# Diffusion time of a uni-travelling-carrier absorber

**Result under comment.** An undepleted p-type absorber of thickness $W$ has a blocking back face and an exit face with exit velocity $v_x$. Electrons generated uniformly in it leave after the mean time

$$\tau=\frac{W^2}{3D}+\frac{W}{v_x},$$

and the frequency $f_{3\mathrm{dB}}$ at which the exit rate has lost half its squared amplitude is roughly $1/(2\pi\tau)$. The comments derive $\tau$ and turn the word "roughly" into two bounds.

## Comment 1. What is assumed

The coordinate $x$ runs from the back face at $x=0$ to the edge of the depleted region at $x=W$. The light travels along the waveguide, at right angles to $x$. The premises are:

1. Electrons diffuse with a constant coefficient $D$, and the side walls of the absorber reflect them.
2. The absorber is field-free in the dark, and its dark electron density is set to zero. The field produced by light is proportional to the light power at lowest order.
3. No electron recombines inside the absorber.
4. The back face passes no electrons.
5. At the exit face the net outward flux is $v_x$ times the local electron density, with the same constant $v_x>0$ over the whole face.
6. The generation rate, integrated over the cross-section normal to $x$, does not depend on $x$.

The response is taken to first order in the light power. It is the rate at which electrons leave through $x=W$. Transit through the depleted region, generation inside that region and the circuit's time constant are separate matters and do not enter $\tau$.

## Comment 2. Why one dimension suffices in a waveguide

Light is absorbed along the guide, so the local density $c(x,y,z,t)$ may vary strongly with $z$. It obeys

$$\frac{\partial c}{\partial t}=D\nabla^2c+G(x,y,z,t).$$

Integrate this over $y$ and $z$. The terms $D\,\partial^2c/\partial y^2$ and $D\,\partial^2c/\partial z^2$ become fluxes through the side walls, which vanish by premise 1. With $n(x,t)=\iint c\,dy\,dz$, the number of electrons per unit length along $x$, and $g(t)=\iint G\,dy\,dz$, there remains

$$\frac{\partial n}{\partial t}=D\frac{\partial^2n}{\partial x^2}+g(t),\qquad \left.\frac{\partial n}{\partial x}\right|_{0}=0,\qquad -D\left.\frac{\partial n}{\partial x}\right|_{W}=v_x\,n(W,t).$$

The last condition follows because $v_x$ is the same over the exit face. Uniformity is thus required along $x$ for the integrated generation rate, and not along the guide.

## Comment 3. Where the drift term went

A field $E$ would add a drift flux proportional to $nE$. By premise 2 both $n$ and $E$ vanish in the dark, and each is of first order in the light power. Their product is of second order, so it drops out of the linear response.

## Comment 4. From a density to a mean time

Let a short uniform pulse create one electron at $t=0$, at a random position. Then $g=0$ for $t>0$ and $n(x,0)=1/W$. The equation is linear, so $n(x,t)$ is the probability density for finding this electron at $x$, still inside the absorber. The probability that it is still inside is

$$S(t)=\int_0^W n(x,t)\,dx,\qquad S(0)=1.$$

Integrating the diffusion equation over the absorber gives

$$\frac{dS}{dt}=D\left.\frac{\partial n}{\partial x}\right|_0^W=-v_x\,n(W,t).$$

The exit-time density is therefore $p(t)=-dS/dt=v_xn(W,t)$. Integration by parts gives

$$\tau=\int_0^\infty t\,p(t)\,dt=\bigl[-tS\bigr]_0^\infty+\int_0^\infty S\,dt=\int_0^\infty S\,dt,$$

provided that $tS\to0$ at late times. Comment 5 proves this.

## Comment 5. Why the boundary term vanishes

Define $Q(t)=\int_0^Wn^2dx$. Multiply the diffusion equation by $2n$, integrate over $x$ and use both boundary conditions:

$$\frac{dQ}{dt}=-2v_x\,n(W,t)^2-2D\int_0^W\left(\frac{\partial n}{\partial x}\right)^2dx .$$

Now bound $Q$ by the same two terms. Write $n(x,t)=n(W,t)-\int_x^W(\partial n/\partial x')\,dx'$. The inequality $(a-b)^2\le2a^2+2b^2$ and the Cauchy–Schwarz inequality give

$$n(x,t)^2\le2n(W,t)^2+2W\int_0^W\left(\frac{\partial n}{\partial x'}\right)^2dx'.$$

Integration over $x$ then yields

$$Q\le C\left[v_x\,n(W,t)^2+D\int_0^W\left(\frac{\partial n}{\partial x}\right)^2dx\right],\qquad C=2\max\left(\frac{W}{v_x},\frac{W^2}{D}\right).$$

Hence $dQ/dt\le-2Q/C$, and $Q$ falls at least as fast as $e^{-2t/C}$. Since $S^2\le WQ$, again by Cauchy–Schwarz, $S$ falls at least as fast as $e^{-t/C}$. So $tS\to0$, and the electron leaves with probability one.

## Comment 6. The mean time without solving for $n(x,t)$

The time integral of the density is enough. Define

$$M(x)=\int_0^\infty n(x,t)\,dt,\qquad \tau=\int_0^WM(x)\,dx.$$

Here $M(x)\,dx$ is the mean time the electron spends between $x$ and $x+dx$. Integrate the diffusion equation over all $t>0$, and over position from the back face to $x$. The density starts at $1/W$ and its integral decays to zero, so

$$-\frac{x}{W}=D\frac{dM}{dx}.$$

The left side states that the net number of crossings at $x$ equals the probability of having started to the left of $x$.

One constant is still missing. The electron leaves with probability one, so

$$1=\int_0^\infty v_x\,n(W,t)\,dt=v_xM(W),\qquad M(W)=\frac1{v_x}.$$

Integrating the slope backwards from $x=W$ gives

$$M(x)=\frac1{v_x}+\frac{W^2-x^2}{2DW}.$$

The integral of $W^2-x^2$ over the absorber is $2W^3/3$. Therefore

$$\boxed{\tau=\frac{W^2}{3D}+\frac{W}{v_x}}$$

## Comment 7. Where the factor 3 comes from

Let the electron start at a known position $x_0$. The net number of crossings is then 0 for $x<x_0$ and 1 for $x>x_0$, while $M(W)=1/v_x$ as before. Thus

$$M(x)=\frac1{v_x}+\frac{W-\max(x,x_0)}{D}.$$

Integration over $x$ contributes $x_0(W-x_0)/D$ from the flat part and $(W-x_0)^2/(2D)$ from the sloping part. Together with the constant term this gives

$$T(x_0)=\frac{W}{v_x}+\frac{W^2-x_0^2}{2D}.$$

A start at the back face gives a diffusion term $W^2/(2D)$. A uniform start replaces $x_0^2$ by its average $W^2/3$, and the diffusion term becomes $W^2/(3D)$.

## Comment 8. Why the exit term contains the full thickness

At $x_0=W$ the last formula gives $T=W/v_x$, and not zero. An electron that starts at the exit face can diffuse back into the absorber before it leaves. Its occupation density is $M=1/v_x$ at every $x$, so it spends equal mean times in equal slices, and the sum over the thickness is $W/v_x$. This term therefore describes storage behind an exit of finite velocity. It is not a drift across the absorber at speed $v_x$.

The two terms of $\tau$ are equal at $W=3D/v_x$. For a smaller $W$ the exit term is the larger one.

## Comment 9. The frequency response

Let the generation rate have a component $\hat g\,e^{i\omega t}$, and write $s=i\omega$. The amplitude of the density obeys

$$s\hat n=D\frac{d^2\hat n}{dx^2}+\hat g .$$

With $k^2=s/D$, a particular solution is $\hat g/s$. The blocking face selects $\cosh kx$ from the homogeneous solutions, and the exit condition fixes its coefficient:

$$\hat n(x)=\frac{\hat g}{s}\left[1-\frac{v_x\cosh kx}{v_x\cosh kW+Dk\sinh kW}\right].$$

The response $H$ is the exit rate divided by the total generation rate, $H=v_x\hat n(W)/(\hat gW)$. Setting $x=W$ and using $s=Dk^2$ gives, with $q=kW$,

$$\frac1H=q\coth q+\frac{sW}{v_x},\qquad q^2=\frac{i\omega W^2}{D}.$$

The function $q\coth q$ is even, so either square root $q$ gives the same $H$.

## Comment 10. Where the mean time sits in this response

The Taylor series $q\coth q=1+q^2/3-q^4/45+\dots$ gives

$$\frac1H=1+s\tau-\frac{s^2W^4}{45D^2}+\dots$$

Keeping the first two terms leaves $H\approx1/(1+i\omega\tau)$. This single-pole form has $|H|^2=1/2$ at $\omega=1/\tau$, which is the source of the estimate $1/(2\pi\tau)$.

Inverting the series gives

$$H=1-s\tau+s^2\left(\tau^2+\frac{W^4}{45D^2}\right)+\dots$$

On the other hand, $H(s)=\int_0^\infty p(t)e^{-st}dt$, because each electron contributes to the exit rate with its own delay. The coefficient of $s^2$ is therefore half the mean square exit time, and the variance is

$$\sigma^2=\tau^2+\frac{2W^4}{45D^2}.$$

Since $|H|^2=1-\sigma^2\omega^2+\dots$, the mean $\tau$ sets the initial phase slope, while the spread $\sigma$ sets the initial loss of amplitude. The single pole has $\sigma=\tau$. The absorber has $\sigma>\tau$, so its amplitude begins to fall faster.

## Comment 11. Real and imaginary parts

A low-order series does not settle what happens at $\omega\approx1/\tau$. The partial-fraction expansion of the hyperbolic cotangent does:

$$q\coth q=1+\sum_{m=1}^\infty\frac{2q^2}{q^2+m^2\pi^2}.$$

Introduce the dimensionless quantities

$$\Omega=\frac{\omega W^2}{D},\qquad \beta=\frac{D}{v_xW},\qquad y=\omega\tau=\Omega\left(\frac13+\beta\right).$$

With $q^2=i\Omega$, separating the parts gives

$$\frac1H=(1+a)+i(y-c),$$

$$a=\sum_{m=1}^\infty\frac{2\Omega^2}{\Omega^2+m^4\pi^4},\qquad c=\sum_{m=1}^\infty\frac{2\Omega^3}{m^2\pi^2(\Omega^2+m^4\pi^4)}.$$

The sum $\sum_m2/(m^2\pi^2)=1/3$ was used to collect the linear term into $y$. Before that collection the imaginary part reads

$$y-c=\beta\Omega+\sum_{m=1}^\infty\frac{2\Omega\,m^2\pi^2}{\Omega^2+m^4\pi^4}.$$

This form shows that $y-c\ge0$. It also shows that the imaginary part grows with $\Omega$ for $0<\Omega<\pi^2$, since each term of the sum grows as long as $\Omega<m^2\pi^2$. The real part $1+a$ grows as well. So $|H|$ falls steadily over this range, and it can cross the half-power level there at most once.

## Comment 12. The estimate is an upper bound

Define $f_{3\mathrm{dB}}$ as the lowest frequency with $|H|^2=1/2$. Expanding the squares and dropping $a^2+c^2$ gives

$$\frac1{|H|^2}=(1+a)^2+(y-c)^2\ge1+y^2+2a-2yc .$$

Each term of $c$ equals the corresponding term of $a$ multiplied by $\Omega/(m^2\pi^2)$, so $c\le a\Omega/\pi^2$. At $y=1$ one has $\Omega=1/(1/3+\beta)\le3$, and hence

$$\frac1{|H|^2}\ge2+2a\left(1-\frac{3}{\pi^2}\right)>2 .$$

The half-power level has already been passed at $\omega=1/\tau$. Therefore $f_{3\mathrm{dB}}<1/(2\pi\tau)$ for every positive $D$, $v_x$ and $W$.

## Comment 13. A lower bound

From $0\le c\le y$ it follows that $(y-c)^2\le y^2$. Dropping $\Omega^2$ from the denominators of $a$, and using $\sum_m2/(m^4\pi^4)=1/45$, gives $a\le\Omega^2/45$. Since $\Omega\le3y$, this means $a\le y^2/5$. So

$$\frac1{|H|^2}\le\left(1+\frac{y^2}{5}\right)^2+y^2 .$$

The right side grows with $y$ and reaches 2 when $y^4+35y^2-25=0$, that is, at

$$y_-=\sqrt{\frac{5\sqrt{53}-35}{2}} .$$

Its value is 0.8368. For $0<\Omega$ the inequality for $a$ is strict, so $|H|^2$ is still above $1/2$ at $y_-$. Together with Comment 12,

$$\boxed{\frac{y_-}{2\pi\tau}<f_{3\mathrm{dB}}<\frac1{2\pi\tau}}$$

This is what "roughly" means under the stated premises.

## Comment 14. The half-power frequency itself

For a numerical solution, set $u=\sqrt{2\Omega}$, so that $q=(1+i)u/2$. The hyperbolic cotangent then separates into

$$A=\frac u2\,\frac{\sinh u+\sin u}{\cosh u-\cos u},\qquad B=\frac u2\,\frac{\sinh u-\sin u}{\cosh u-\cos u},$$

with $q\coth q=A+iB$. The half-power condition is

$$A^2+\left(B+\frac{\beta u^2}{2}\right)^2=2 .$$

Its root below $u=\sqrt6$, which is $\Omega=3$, is unique by Comment 11. The ratio of the half-power frequency to the estimate is $2\pi\tau f_{3\mathrm{dB}}=(u^2/2)(1/3+\beta)$:

| $\beta=D/(v_xW)$ | $2\pi\tau f_{3\mathrm{dB}}$ |
|---|---|
| 0 (limit of infinite $v_x$) | 0.8693 |
| 0.1 | 0.9141 |
| 1 | 0.9886 |
| 10 | 0.9998 |

Down the table the ratio rises towards 1. The exit term adds to $1/H$ a contribution linear in $s$, which is the form a single pole has.

The half-power frequency is compared with its single-pole estimate and with the lower bound of Comment 13 by plotting all three in units of $1/(2\pi\tau)$ against $\beta$, the only parameter left in the ratio. The curve approaches the estimate when $\beta$ is large. When $\beta$ is small it levels off towards 0.869, still clear of the lower bound.

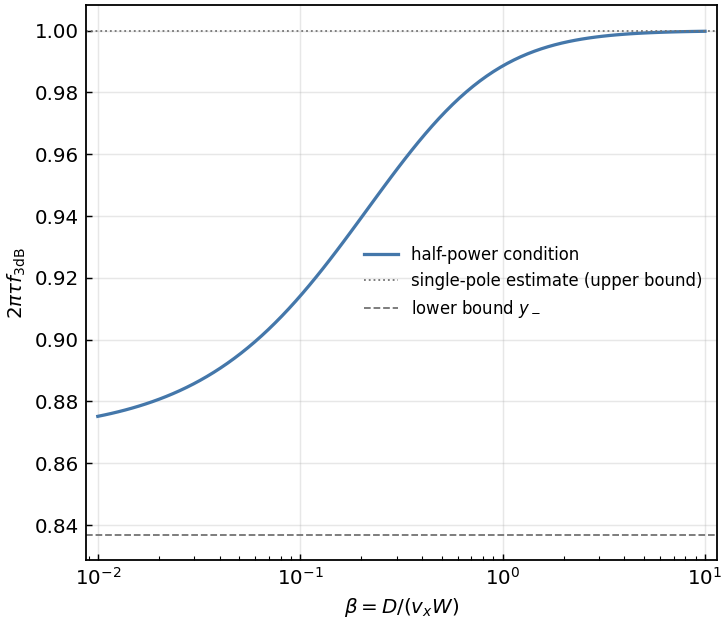

## Comment 15. A partly depleted Ge diode

Take a model of a partly depleted Ge diode whose undepleted absorbing layer is $W=$ 50 nm thick. The electron diffusion coefficient is assumed to be $D=$ 25 cm²/s, and the exit velocity is assumed to be $v_x=$ 6 × 10⁶ cm/s. The results belong to this model. They concern the electrons generated in the undepleted layer.

The two contributions are

- diffusion term, $W^2/(3D)$: 0.333 ps;
- exit term, $W/v_x$: 0.833 ps.

Their sum is the mean exit time, $\tau=$ 1.17 ps. The exit term is the larger one, in agreement with Comment 8, because the layer is thinner than $3D/v_x=$ 125 nm.

The single-pole estimate is $1/(2\pi\tau)=$ 136 GHz. The lower bound of Comment 13 is 114 GHz. With $\beta=$ 0.833, the half-power condition gives

$$f_{3\mathrm{dB}}=\frac{u^2}{2}\,\frac{D}{2\pi W^2},$$

which is 134 GHz. It lies between the two bounds, at 98.5 percent of the single-pole estimate.